**The mean-radius rule for coaxial cell capacitors**

A cylindrical cell capacitor has a dielectric film between two coaxial electrodes. The film's inner surface has radius a and its outer surface has radius b, so its thickness is t = b − a and its mean radius is r_m = (a + b)/2. The premises are as follows. The electrodes are equipotentials, the film has a uniform, isotropic and field-independent permittivity ε, and the field is that of an infinitely long cylinder, so that a height L contributes a capacitance proportional to L. The symbol ln denotes the natural logarithm.

The planar formula with reference radius ρ replaces the film by a flat one of area 2πρL:

C_planar(ρ) = 2περL/t.

Its relative error is defined as e(ρ) = C_planar(ρ)/C − 1, where C is the coaxial capacitance. A positive e means an overestimate. The expansion parameter is

x = t/(2r_m) = (b − a)/(b + a), with 0 < x < 1,

so that a = r_m(1 − x) and b = r_m(1 + x). An error is of order n if it is proportional to xⁿ at leading order as x → 0.

**Problem 1. The coaxial capacitance**

Derive C from Gauss's law and confirm it from the field energy.

**Solution.** Put charge Q on the height L of the inner electrode and −Q on the outer one. By symmetry the displacement is radial and depends on r alone. Gauss's law on a cylinder of radius r between a and b gives

D(r) = Q/(2πrL), E(r) = Q/(2πεrL).

The potential difference between inner and outer electrode is the integral of E from a to b:

V = [Q/(2πεL)] ∫ₐᵇ dr/r = [Q/(2πεL)] ln(b/a).

Hence

C = Q/V = 2πεL/ln(b/a) = 2πεL/ln[(r_m + t/2)/(r_m − t/2)].

The energy density is D²/(2ε), and a shell of thickness dr has volume 2πrL dr. The field energy is therefore

U = ∫ₐᵇ [Q²/(8π²εr²L²)] 2πrL dr = [Q²/(4πεL)] ln(b/a).

This equals Q²/(2C) with the same C, which confirms the result.

**Problem 2. Expansion of the integral about the mean radius**

By Problem 1, the radii enter C = 2πεL/K through K = ∫ₐᵇ dr/r. Expand K about r_m and show which terms cancel.

**Solution.** Set r = r_m + u, with u running from −t/2 to t/2. Since |u|/r_m ≤ x < 1, the geometric series

1/(r_m + u) = (1/r_m)[1 − u/r_m + u²/r_m² − u³/r_m³ + …]

converges uniformly on the interval and may be integrated term by term. The odd powers of u integrate to zero because the interval is symmetric about u = 0. An even power gives

∫ u²ᵏ du = 2(t/2)²ᵏ⁺¹/(2k + 1).

Dividing by r_m²ᵏ⁺¹ and summing over k = 0, 1, 2, … yields

K = (t/r_m) G(x), G(x) = 1 + x²/3 + x⁴/5 + x⁶/7 + …

The series G is artanh(x)/x, in agreement with ln[(1 + x)/(1 − x)] = 2 artanh x.

The leading term t/r_m is what the planar formula at the mean radius uses for K. The term linear in u describes how the perimeter grows across the film. It raises the integrand on the inner half and lowers it by the same amount on the outer half, so it leaves no first-order trace in K.

**Problem 3. The mean-radius rule**

Find C as a series in t/r_m up to fourth order.

**Solution.** Write C_m = 2πεr_mL/t for the planar formula at the mean radius. Problems 1 and 2 give

C = 2πεL/K = C_m/G(x).

G is analytic at x = 0 with G(0) = 1, so its reciprocal has a power series there. G is even, hence

1/G = 1 + p x² + q x⁴ + O(x⁶).

Multiply by G and require the product to be 1:

- order x²: p + 1/3 = 0, so p = −1/3;
- order x⁴: q + p/3 + 1/5 = 0, so q = 1/9 − 1/5 = −4/45.

With x² = t²/(4r_m²) and x⁴ = t⁴/(16r_m⁴) this becomes

C = (2πεr_mL/t)[1 − t²/(12r_m²) − t⁴/(180r_m⁴) + O(t⁶/r_m⁶)].

This is the mean-radius rule with its first two corrections. The error of the uncorrected rule, taken relative to C, is

e(r_m) = G − 1 = t²/(12r_m²) + t⁴/(80r_m⁴) + …

Every term of G − 1 is positive, so the mean-radius rule overestimates C for every 0 < x < 1.

**Problem 4. Other reference radii**

Let the reference radius be ρ = a + λt with a fixed number λ. Find the error to second order. Then find the radius at which the planar formula reproduces C.

**Solution.** Since ρ − r_m = (λ − 1/2)t = (2λ − 1)x r_m,

ρ = r_m[1 + (2λ − 1)x].

The planar formula is proportional to ρ, so C_planar(ρ)/C = (ρ/r_m)G and

e(ρ) = [1 + (2λ − 1)x]G(x) − 1 = (2λ − 1)x + x²/3 + O(x³).

The first-order term vanishes for λ = 1/2 and for no other fixed λ. At the two electrodes,

- inner electrode, λ = 0: e(a) = −t/(2r_m) + t²/(12r_m²) + …
- outer electrode, λ = 1: e(b) = +t/(2r_m) + t²/(12r_m²) + …

The order does not depend on which radius is held fixed. With s = t/a, for example, C_planar(a)/C = ln(1 + s)/s = 1 − s/2 + s²/3 − …, which again has a first-order error.

Because C_planar is linear in ρ and r_m is the average of a and b,

e(r_m) = [e(a) + e(b)]/2

holds without expansion. The mean-radius rule is the average of the two electrode estimates, and their opposite first-order errors cancel in it.

The planar formula reproduces C if ρ = ρ*, where

ρ* = t/K = t/ln(b/a) = r_m/G(x) = r_m − t²/(12r_m) + …

This is the logarithmic mean of a and b. It lies inside the mean radius, since G > 1.

**Problem 5. Bounds on the error and a thickness limit**

Show that

t²/(12r_m²) < e(r_m) < t²/(12ab).

Then, for a fixed outer radius b, find a thickness up to which the mean-radius rule is guaranteed to err by less than a prescribed η > 0.

**Solution.** The error is e(r_m) = x²/3 + x⁴/5 + x⁶/7 + …, with positive terms. Keeping the first one alone gives the lower bound x²/3 = t²/(12r_m²).

For the upper bound, replace each of the coefficients 1/5, 1/7, … by the larger 1/3 and sum the geometric series:

e(r_m) < (1/3)(x² + x⁴ + x⁶ + …) = x²/[3(1 − x²)].

From a = r_m(1 − x) and b = r_m(1 + x) follows ab = r_m²(1 − x²). Therefore

x²/[3(1 − x²)] = t²/(12r_m²) · r_m²/(ab) = t²/(12ab).

The error is below η if t² ≤ 12ηab. With a = b − t this condition reads

t² + 12ηbt − 12ηb² ≤ 0.

The left side is negative at t = 0 and increases with t > 0, so the condition holds up to its positive root

t_s = b[√(36η² + 12η) − 6η].

This root is smaller than b, because 36η² + 12η < (1 + 6η)². The limit is thus compatible with a positive inner radius. It is a sufficient limit: the thickness at which e(r_m) equals η is larger than t_s, because the upper bound is strict.

**Problem 6. The corrected rule**

Define C₂ = C_m[1 − t²/(12r_m²)]. Determine the sign of its error and bound its size.

**Solution.** The ratio to the coaxial capacitance is C₂/C = (1 − x²/3)G(x). For k ≥ 1 the coefficient of x²ᵏ in this product is

c_k = 1/(2k + 1) − 1/[3(2k − 1)] = 4(k − 1)/[3(4k² − 1)].

It vanishes for k = 1, as the correction was built to achieve, and is positive for k ≥ 2. Hence

C₂/C − 1 = (4/45)x⁴ + (8/105)x⁶ + … > 0.

The corrected rule still overestimates C, now at fourth order, with leading error t⁴/(180r_m⁴).

To bound the sum, compare c_k with c₂ = 4/45:

4/45 − c_k = 4(4k − 7)(k − 2)/[45(4k² − 1)].

The right side is non-negative for every integer k ≥ 2, so c_k ≤ 4/45 there. Summing the geometric series gives

0 < C₂/C − 1 < (4/45)x⁴/(1 − x²).

**Problem 7. Response to a change of thickness**

The film grows inward from a fixed outer electrode. Define the thickness exponent n = −d ln C/d ln t at fixed b and ε. Compare its coaxial value with those from the planar formulas.

**Solution.** At fixed b, K = ln[b/(b − t)] and dK/dt = 1/(b − t) = 1/a. Since C is proportional to 1/K,

n = (t/K)(dK/dt) = t/[a ln(b/a)].

Using t/a = 2x/(1 − x) and ln(b/a) = 2xG,

n = 1/[(1 − x)G(x)] = 1 + x + (2/3)x² + O(x³).

For the planar formulas, differentiate ln(ρ/t) at fixed b:

- mean radius, ρ = b − t/2: n_m = 1 + t/(2r_m) = b/r_m = 1 + x;
- outer electrode, ρ = b: n_b = 1;
- inner electrode, ρ = b − t: n_a = 1 + t/a = b/a = 1 + 2x + O(x²).

The mean-radius rule reproduces the first-order part of the exponent and errs at second order. The outer-electrode formula misses the term x, and the inner-electrode formula counts it twice. The choice of radius therefore affects the predicted response to thickness at the same order as it affects the capacitance itself.

**Problem 8. A ZrO₂ film in a TiN cylinder**

A ZrO₂ film of thickness 5 nm lines the inside of a TiN cylinder of inner radius 12 nm. A counter electrode fills the remaining core. The model takes an assumed relative permittivity κ = 40 for the film and an assumed height L = 1000 nm.

(a) Compare the planar formulas with the coaxial capacitance.
(b) Check the error bounds and apply the correction.
(c) Suppose that κ is inferred from the model's coaxial capacitance by means of a planar formula. Find the values obtained.
(d) Compare the thickness exponents.
(e) Find the film thickness at which the mean-radius rule errs by 1 % in this cylinder.

**Solution.** The TiN surface is the outer electrode, so b = 12 nm. The film leaves a core of radius a = 7 nm. The mean radius is r_m = 9.50 nm and the expansion parameter is x = 0.263.

(a) With ε = κε₀, the coaxial formula gives C = 4.13 fF. The planar formulas give:

| Reference radius | Capacitance (fF) | Error e (%) |
|---|---|---|
| inner electrode, a | 3.12 | −24.5 |
| mean radius, r_m | 4.23 | 2.41 |
| outer electrode, b | 5.34 | 29.4 |

The capacitances depend on the assumed κ and L. The relative errors depend on the two radii alone, because κ and L cancel in C_planar/C. The error at the TiN radius is 12.2 times the error at the mean radius.

The radius that reproduces C is ρ* = 9.28 nm. It lies 0.224 nm inside r_m, while the leading term t²/(12r_m) gives 0.219 nm.

(b) The bounds of Problem 5 are 2.31 % and 2.48 %, and the error of the mean-radius rule lies between them. The corrected rule gives C₂ = 4.130 fF. Its remaining error is 0.0453 %, below the bound of 0.0458 % from Problem 6.

Film thickness t is varied in the plot at a fixed TiN radius b = 12 nm, and the magnitudes of the relative errors are shown on logarithmic axes, with the film of 5 nm marked. Toward thin films the two electrode errors merge and fall in proportion to t, while the error of the mean-radius rule falls as t² and that of the corrected rule as t⁴.

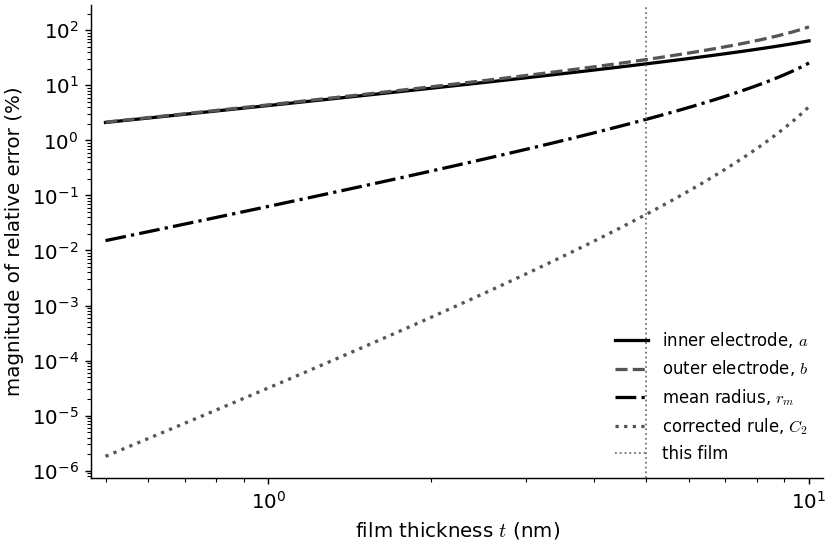

(c) An inferred permittivity is κ_inf = Ct/(2πε₀ρL) = κ/[1 + e(ρ)]. An overestimated area thus lowers the inferred value. The results are 30.9 with the TiN radius, 39.1 with the mean radius and 53.0 with the core radius, against the model's input of 40.

(d) The coaxial exponent is n = 1.33. The mean-radius rule gives 1.26, the outer-electrode formula gives 1, and the inner-electrode formula gives 1.71. At fixed TiN radius, a small fractional thinning of the film raises C by n times that fraction.

(e) For b = 12 nm and η = 1 %, the sufficient limit of Problem 5 is t_s = 3.50 nm. The thickness at which the error equals η follows from artanh(x)/x = 1 + η. The solution is x = 0.172, and t = 2bx/(1 + x) gives 3.52 nm. Since x = t/(2b − t) increases with t, and G increases with x, the error exceeds η for every thicker film in this cylinder, including the film of 5 nm.